\section*{Why does a $q$-vector Galerkin projection match $2q$ moments of a symmetric thermal network?}

\textbf{Question.} The temperature rises $x(t)\in\mathbb{R}^n$ on a metal interconnect tree obey
\begin{equation}
C\dot x+Gx=b\,u,\qquad y=b^{T}x,
\label{full}
\end{equation}
with $C$ (heat capacities) and $G$ (thermal conductances) real, symmetric and positive definite. The heat flow $u$ enters through $b\neq0$, and the same vector reads out $y$. I project the equations on the span of the $q$ vectors $(G^{-1}C)^jG^{-1}b$, $j=0,\dots,q-1$. How does one prove that the reduced model reproduces the first $2q$ moments of the transfer function at $s=0$, and not just $q$ of them? Can the count be higher than $2q$?

\bigskip
\textbf{Answer.} The basis vectors give $q$ matched solution vectors. Symmetry lets each moment be written as a product of two such vectors, and this doubles the count. A further moment is matched if and only if the reduced transfer function equals the full one.

\subsection*{1. Moments and their convention}

Take $x(0)=0$ and Laplace transform \eqref{full}. The transfer function is $H(s)=b^{T}(G+sC)^{-1}b$. Write
\begin{equation}
A=G^{-1}C,\qquad r_j=A^{j}G^{-1}b .
\end{equation}
Since $G+sC=G(I+sA)$, the geometric series gives
\begin{equation}
H(s)=\sum_{j=0}^{\infty}(-1)^j m_j s^j,\qquad m_j=b^{T}r_j .
\label{moments}
\end{equation}
The $m_j$ are the moments in the convention used here; the sign $(-1)^j$ is kept outside them. The matrix $A$ is similar to $G^{-1/2}CG^{-1/2}$, which is symmetric positive definite, so its eigenvalues are positive. With $\lambda_{\max}$ the largest of them, the series converges for $|s|\lambda_{\max}<1$.

\subsection*{2. The reduced model}

Let the columns of $V$ be a basis of
\begin{equation}
\mathcal K=\mathrm{span}\{r_0,\dots,r_{q-1}\}.
\end{equation}
If the $r_j$ are linearly dependent, $V$ has fewer than $q$ columns, and the proof below still holds. Set $x\approx Vz$ and require the residual of \eqref{full} to be orthogonal to $\mathcal K$. This gives $\hat C\dot z+\hat Gz=\hat b\,u$ and $\hat y=\hat b^{T}z$ with
\begin{equation}
\hat C=V^{T}CV,\qquad \hat G=V^{T}GV,\qquad \hat b=V^{T}b .
\end{equation}
For $z\neq0$ one has $Vz\neq0$, hence $z^{T}\hat Gz=(Vz)^{T}G(Vz)>0$, and likewise for $\hat C$. The reduced matrices are therefore symmetric positive definite too, and the reduced transfer function $\hat H$ has the expansion \eqref{moments} with moments
\begin{equation}
\hat m_j=\hat b^{T}z_j,\qquad z_j=(\hat G^{-1}\hat C)^j\hat G^{-1}\hat b .
\end{equation}
The largest eigenvalue of $A$ is the maximum of $v^{T}Cv/v^{T}Gv$ over $v\neq0$. The reduced model takes the same maximum over $v\in\mathcal K$, so its series converges in the same disc.

\subsection*{3. The first $q$ solution vectors are reproduced}

Define
\begin{equation}
\Pi=V\hat G^{-1}V^{T}G .
\end{equation}
It satisfies $\Pi V=V$, so $\Pi v=v$ for every $v\in\mathcal K$. Let $\hat r_j=Vz_j$ be the reduced vectors lifted back to the nodes. Because $b=Gr_0$,
\begin{equation}
\hat r_0=V\hat G^{-1}V^{T}Gr_0=\Pi r_0=r_0 .
\end{equation}
Because $C=GA$,
\begin{equation}
\hat r_{j+1}=V\hat G^{-1}V^{T}C\,Vz_j=\Pi A\hat r_j .
\label{step}
\end{equation}
If $\hat r_j=r_j$ and $j+1\le q-1$, then $\hat r_{j+1}=\Pi r_{j+1}=r_{j+1}$, since $r_{j+1}\in\mathcal K$. By induction,
\begin{equation}
\hat r_j=r_j,\qquad j=0,\dots,q-1 .
\label{vectors}
\end{equation}

\subsection*{4. Symmetry splits each moment into two factors}

Symmetry of $C$ and $G$ gives $A^{T}G=C=GA$, and repeated use gives $(A^{T})^iG=GA^i$. Therefore
\begin{equation}
r_i^{T}Gr_j=r_0^{T}(A^{T})^iGA^jr_0=r_0^{T}GA^{i+j}r_0=b^{T}r_{i+j}=m_{i+j}.
\label{gprod}
\end{equation}
Replacing $r_j$ by $r_{j+1}=Ar_j$ and using $GA=C$,
\begin{equation}
r_i^{T}Cr_j=m_{i+j+1}.
\label{cprod}
\end{equation}
The reduced matrices have the same symmetry, so the same algebra yields
\begin{equation}
\hat m_{i+j+1}=z_i^{T}\hat Cz_j=\hat r_i^{T}C\hat r_j .
\label{cred}
\end{equation}

\subsection*{5. Counting}

First, $\hat m_0=b^{T}\hat r_0=b^{T}r_0=m_0$. Next take any $k$ with $1\le k\le 2q-1$. Since $0\le k-1\le 2(q-1)$, there are $i,j\in\{0,\dots,q-1\}$ with $i+j=k-1$. Equations \eqref{vectors}, \eqref{cprod} and \eqref{cred} give
\begin{equation}
\hat m_k=\hat r_i^{T}C\hat r_j=r_i^{T}Cr_j=m_k .
\end{equation}
Hence
\begin{equation}
\boxed{\;\hat m_k=m_k,\qquad k=0,1,\dots,2q-1\;}
\end{equation}
which are $2q$ moments.

\subsection*{6. The next moment}

Equation \eqref{step} with $j=q-1$ gives $\hat r_q=\Pi r_q$. Applying \eqref{gprod} to both models with $i=j=q$,
\begin{equation}
m_{2q}-\hat m_{2q}=r_q^{T}Gr_q-(\Pi r_q)^{T}G(\Pi r_q).
\end{equation}
Put $d=r_q-\Pi r_q$. From the definition of $\Pi$, $V^{T}G\Pi=V^{T}G$, so $V^{T}Gd=0$ and the cross terms between $d$ and $\Pi r_q\in\mathcal K$ vanish:
\begin{equation}
m_{2q}-\hat m_{2q}=d^{T}Gd\ge0 .
\label{defect}
\end{equation}
Equality requires $d=0$, that is, $r_q\in\mathcal K$. Then $A$ maps $\mathcal K$ into itself, every $r_j$ lies in $\mathcal K$, and the induction of section 3 runs for all $j$. All moments agree and $\hat H=H$. Otherwise the count is $2q$, and
\begin{equation}
H(s)-\hat H(s)=(d^{T}Gd)\,s^{2q}+O(s^{2q+1}).
\label{lead}
\end{equation}

\subsection*{7. A six-node tree with $q=2$}

Consider a model metal interconnect tree with trunk 1--2--3 and, from node 3, the branches 3--4--5 and 3--6. Nodes 5 and 6 are each tied to a heat sink, whose temperature is the zero of $x$. Every link and both sink contacts have the assumed conductance $g_0=10\,\mu$W/K. Every node has the assumed heat capacity $c_0=0.1$ pJ/K, except the junction node 3, which has $2c_0$. Heat enters at node 1, where the temperature is read, so $b=(1,0,0,0,0,0)^{T}$. Energy balance at the nodes gives $C=c_0\,\mathrm{diag}(1,1,2,1,1,1)$ and
\begin{equation}
G=g_0\begin{pmatrix}
1&-1&0&0&0&0\\
-1&2&-1&0&0&0\\
0&-1&3&-1&0&-1\\
0&0&-1&2&-1&0\\
0&0&0&-1&2&0\\
0&0&-1&0&0&2
\end{pmatrix}.
\end{equation}
The form $x^{T}Gx$ is $g_0$ times the sum of the squared temperature differences over all links and sink contacts. It vanishes only if nodes 5 and 6 are at zero and all linked nodes are equal, that is, for $x=0$. So $G$ is positive definite, as the proof requires.

With $\tau_0=c_0/g_0=10$ ns, the dimensionless moments $\mu_j=g_0m_j/\tau_0^{\,j}$ are as follows.

\begin{center}
\begin{tabular}{ccc}
$j$ & full, 6 nodes & reduced, $q=2$\\ \hline
0 & 3.200 & 3.200\\
1 & 19.120 & 19.120\\
2 & 132.552 & 132.552\\
3 & 946.579 & 946.579\\
4 & 6800.808 & 6795.675
\end{tabular}
\end{center}

Four moments agree and the fifth is too small in the reduced model. The deficit is 5.13, which is the value of \eqref{defect} in these units.

The decay times of the reduced model are the eigenvalues of $\hat G^{-1}\hat C$, namely 71.9 ns and 12.6 ns. For a sinusoidal heat flow, $s=i\omega$. At $\omega=0.012$ rad/ns one has $\omega\lambda_{\max}=0.864$, inside the disc of convergence. There the full tree has the thermal impedance
\begin{equation}
|H(i\omega)|=0.250\ \mathrm{K}/\mu\mathrm{W},
\end{equation}
and the two-variable model deviates from it by
\begin{equation}
\frac{|H(i\omega)-\hat H(i\omega)|}{|H(i\omega)|}=0.024\,\% .
\end{equation}

The relative deviation $|H(i\omega)-\hat H(i\omega)|/|H(i\omega)|$ is plotted against $\omega$ for this tree, with $g_0=10\,\mu$W/K, $c_0=0.1$ pJ/K and $q=2$ held fixed, together with the leading term of \eqref{lead} divided by $|H(i\omega)|$. At low frequency the two curves merge, as the four matched moments require. Near the edge of the disc of convergence, at $\omega=1/\lambda_{\max}=0.0139$ rad/ns, the leading term alone clearly overestimates the deviation.

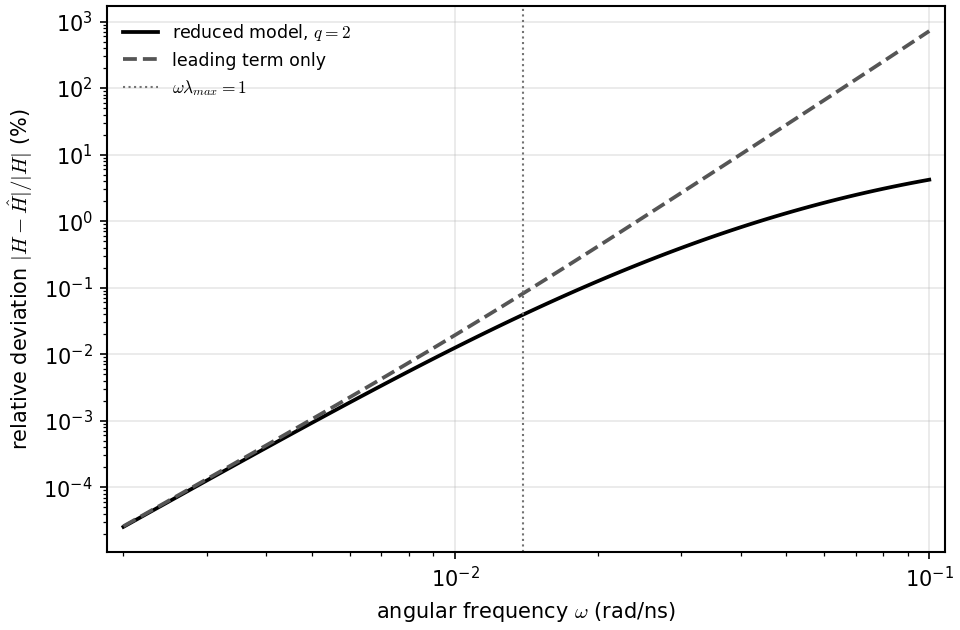

